Salt growth with reactant trapping: from a parabola to a logarithm

A porous deposited oxide is converted to ammonium fluorosilicate by HF and NH₃:

SiO₂ + 6 HF + 2 NH₃ → (NH₄)₂SiF₆ + 2 H₂O

The salt stays on the oxide, and HF must diffuse through it to reach fresh oxide. Some of the HF is trapped on the way and leaves the salt as a volatile product. The oxide thickness consumed after exposure time t is then

x(t) = (ℓ/α) arccosh(1 + τ),  τ = αWCDt/(νℓ²),  ℓ = √(D/k_t).

The growth is parabolic at first and logarithmic later. Two derivations follow, one from the concentration profile and one from a weighted balance that needs no profile.

1. Model and conventions

x: thickness of oxide consumed, porosity included.
L = αx: thickness of the salt; α is salt thickness formed per oxide thickness consumed.
W: film volume per SiO₂ unit, pores included.
ν: HF molecules consumed per SiO₂ unit; here ν = 6.
c(z,t): number of mobile HF molecules per volume of salt.
C: value of c just inside the outer salt surface, held constant.
D: diffusivity of HF in the salt.
k_t: first-order trapping rate constant.

The depth z runs from the outer salt surface (z = 0) to the oxide interface (z = L). New salt forms at the oxide interface, so salt already formed is at rest in this coordinate. The film is flat and wide, and the pores are closed, so that HF does not run ahead of the interface.

Mobile HF obeys

∂c/∂t = D ∂²c/∂z² − k_t c,  c(0,t) = C,  c(L,t) = 0.

The zero at the interface expresses instant reaction. NH₃ is supplied freely, and water leaves without affecting transport. Trapped HF is converted at once into a volatile product, which leaves the salt and frees the trap. The conversion is irreversible and consumes no salt, and the product leaves without affecting transport. Trapped HF therefore does not accumulate, and the salt volume and k_t stay constant.

The HF flux into the interface supplies the reaction. Because c = 0 there, the moving interface sweeps up no dissolved HF, and the balance is

−D (∂c/∂z) at z = L  =  (ν/W) dx/dt.  (1)

Exposure starts on bare oxide: x(0) = 0.

2. First derivation: concentration profile and growth law

Step 1. Treat the profile as stationary at each salt thickness. With ∂c/∂t = 0 and k_t = D/ℓ², the diffusion equation becomes

d²c/dz² = c/ℓ².

The solution that equals C at z = 0 and zero at z = L is

c(z) = C sinh((L − z)/ℓ) / sinh(L/ℓ).

Step 2. Differentiate and set z = L. The flux that reaches the oxide is

J = DC / (ℓ sinh(L/ℓ)).

Step 3. Insert J into balance (1), with L = αx:

dx/dt = WDC / (νℓ sinh(αx/ℓ)).

Step 4. Separate the variables and integrate from x = 0 at t = 0:

∫₀ˣ sinh(αy/ℓ) dy = WDCt/(νℓ)

(ℓ/α) [cosh(αx/ℓ) − 1] = WDCt/(νℓ).

Step 5. Multiply by α/ℓ:

cosh(αx/ℓ) = 1 + αWCDt/(νℓ²) = 1 + τ.

Taking the non-negative inverse gives x = (ℓ/α) arccosh(1 + τ).

The profile also gives the use of reactant. The flux entering at z = 0 is (DC/ℓ) coth(L/ℓ). The fraction of it that reaches the oxide is therefore 1/cosh(L/ℓ) = 1/(1 + τ). At τ = 1, half of the entering HF is being trapped.

3. Second derivation: a weighted balance

This route keeps ∂c/∂t and never solves for c.

Step 1. Choose the weight w(z) = sinh(z/ℓ). It vanishes at z = 0 and satisfies D d²w/dz² = k_t w. Define the weighted HF content per area

M(t) = ∫₀ᴸ w c dz.

Step 2. Differentiate M. The moving upper limit contributes w(L) c(L,t) dL/dt, which is zero because c(L,t) = 0. Hence

dM/dt = ∫₀ᴸ w (D ∂²c/∂z² − k_t c) dz.

Step 3. Integrate by parts twice:

dM/dt = D [w ∂c/∂z − c dw/dz]₀ᴸ + ∫₀ᴸ c (D d²w/dz² − k_t w) dz.

The last integral vanishes by the choice of w. At z = L the bracket is sinh(L/ℓ) ∂c/∂z. At z = 0 it is −C/ℓ. Thus

dM/dt = D sinh(L/ℓ) (∂c/∂z at z = L) + DC/ℓ.

Step 4. Replace the interface gradient by balance (1):

dM/dt = DC/ℓ − (ν/W) sinh(αx/ℓ) dx/dt.

Step 5. Both terms on the right can be integrated in time. With no salt at the start, M(0) = 0, and

M = DCt/ℓ − (νℓ/(αW)) [cosh(αx/ℓ) − 1].

Multiplying by αW/(νℓ) and rearranging gives

cosh(αx/ℓ) − 1 + αWM/(νℓ) = τ.  (2)

Step 6. Bound the content term. The boundary values are 0 and C, and trapping only removes HF, so the maximum principle gives 0 ≤ c ≤ C. Therefore

0 ≤ M ≤ C ∫₀ᴸ sinh(z/ℓ) dz = Cℓ [cosh(αx/ℓ) − 1].

Define ε = αWC/ν. Equation (2) then yields

τ/(1 + ε) ≤ cosh(αx/ℓ) − 1 ≤ τ.  (3)

In the limit ε → 0 at fixed τ, both bounds meet, and cosh(αx/ℓ) = 1 + τ. This is again x = (ℓ/α) arccosh(1 + τ).

4. The two regimes

Early growth. For τ → 0, arccosh(1 + τ) → √(2τ), so

x² → 2WCDt/(αν).

The loss length has cancelled: trapping does not enter the leading parabolic law.

Late growth. For τ → ∞, arccosh(1 + τ) − ln(2τ) → 0, so

x → (ℓ/α) ln(2τ).

Doubling the time then adds (ℓ/α) ln 2 of consumed oxide, or ℓ ln 2 of salt.

The approach to this increment follows from

g(τ) = arccosh(1 + 2τ) − arccosh(1 + τ)

dg/dτ = 1/√(τ² + τ) − 1/√(τ² + 2τ) > 0.

Since g rises towards ln 2, each doubling adds more oxide than the one before, but less than (ℓ/α) ln 2.

The time scale of the crossover is the time at which τ = 1:

t_c = νℓ²/(αWCD).

5. A porous oxide with a 20 nm loss length

The loss length is ℓ = 20 nm. The other parameters of this model are assumed:

D = 5 × 10⁻¹¹ cm²/s
C = 10²⁰ cm⁻³
Salt volume per silicon atom: V_s = 0.15 nm³
SiO₂ units per volume of solid oxide between the pores: n = 2.2 × 10²² cm⁻³
Porosity: p = 0.2

Each SiO₂ unit consumed gives one unit of salt. Hence

W = 1/[n(1 − p)] = 0.0568 nm³
α = V_s/W = 2.64
k_t = D/ℓ² = 12.5 s⁻¹
t_c = 32 s

The formula gives:

t = 5 s: τ = 0.156, oxide consumed 4.18 nm, salt 11.0 nm
t = 10 s: τ = 0.312, oxide consumed 5.84 nm, salt 15.4 nm
t = 20 s: τ = 0.625, oxide consumed 8.08 nm, salt 21.3 nm
t = 40 s: τ = 1.25, oxide consumed 11.0 nm, salt 29.0 nm
t = 80 s: τ = 2.50, oxide consumed 14.6 nm, salt 38.5 nm
t = 160 s: τ = 5, oxide consumed 18.8 nm, salt 49.6 nm
t = 320 s: τ = 10, oxide consumed 23.4 nm, salt 61.8 nm

The first doubling adds 1.66 nm of consumed oxide and the last adds 4.63 nm. The limiting increment is (ℓ/α) ln 2 = 5.25 nm. At 320 s the parabolic law alone would give 33.9 nm.

The plot below shows the consumed oxide against exposure time on a logarithmic time axis, with the two limiting laws, for ℓ = 20 nm and the other parameters listed above. The growth law starts close to the parabola, falls increasingly below it as time passes t_c, and approaches the straight line of the logarithmic law from above.

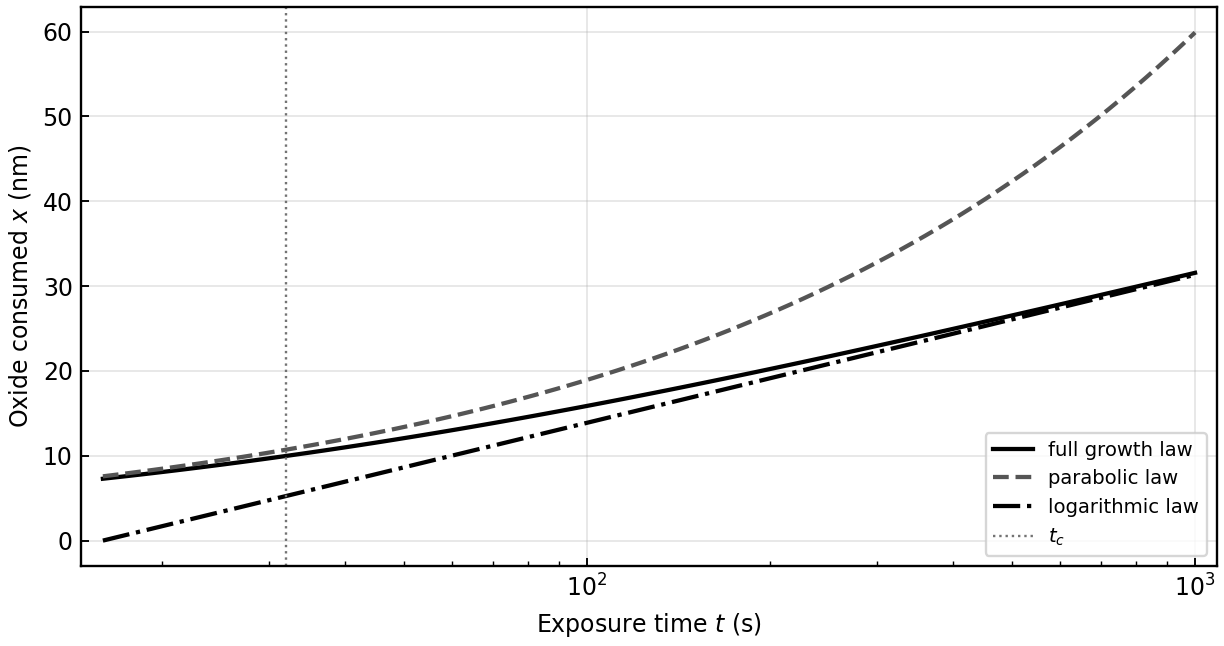

Porosity. Since αW = V_s, τ does not depend on p. If V_s, C, D and k_t are the same on a dense and a porous oxide, the salt thickness at a given time is the same on both. The consumed thickness is x = L/α, so for equal n it is larger on the porous oxide by the factor 1/(1 − p) = 1.25.

Cycling. The growth rate falls as salt accumulates, so dividing an exposure and removing the salt between its parts consumes more oxide. Let each removal step take away all the salt and leave the oxide unchanged. Eight exposures of 40 s then consume 87.9 nm, against 23.4 nm for one exposure of 320 s.

6. Finding the loss length from two exposures

The identity cosh u − 1 = 2 sinh²(u/2) puts the result in the form

sinh(αx/(2ℓ)) = √(τ/2).

Let x_a be consumed in time t and x_b in time 2t, each starting from bare oxide. Dividing the two relations removes C, D, W and ν:

sinh(αx_b/(2ℓ)) = √2 sinh(αx_a/(2ℓ)).

The ratio of the two hyperbolic sines rises from x_b/x_a without bound as α/ℓ increases from zero. For x_a < x_b < √2 x_a there is therefore one positive solution for α/ℓ. Multiplying its inverse by α gives the loss length. Without trapping, x_b = √2 x_a.

7. What each route assumes

Both routes assume:
- flat growth, with constant α, W, C, D and k_t;
- irreversible first-order trapping, with the trapped HF leaving the salt at once as a volatile product;
- instant reaction at a sharp interface, with HF as the limiting reactant;
- bare oxide at the start.

The first route also assumes a stationary profile at every salt thickness. It sets ∂c/∂t to zero before the growth law is found. In return it supplies the profile, the flux and the fraction of HF that reaches the oxide.

The second route assumes no stationary profile. It uses the time-dependent equation, the bounds 0 ≤ c ≤ C, and finally the limit ε → 0. It thereby shows which parameter controls the quasi-steady result: ε = αWC/ν, the dissolved HF at concentration C divided by the HF consumed in forming the same volume of salt.

In the example ε = 0.00250. By bounds (3), the full moving-interface model gives a consumed thickness at 320 s between 23.384 nm and 23.401 nm. The upper value is the quasi-steady result.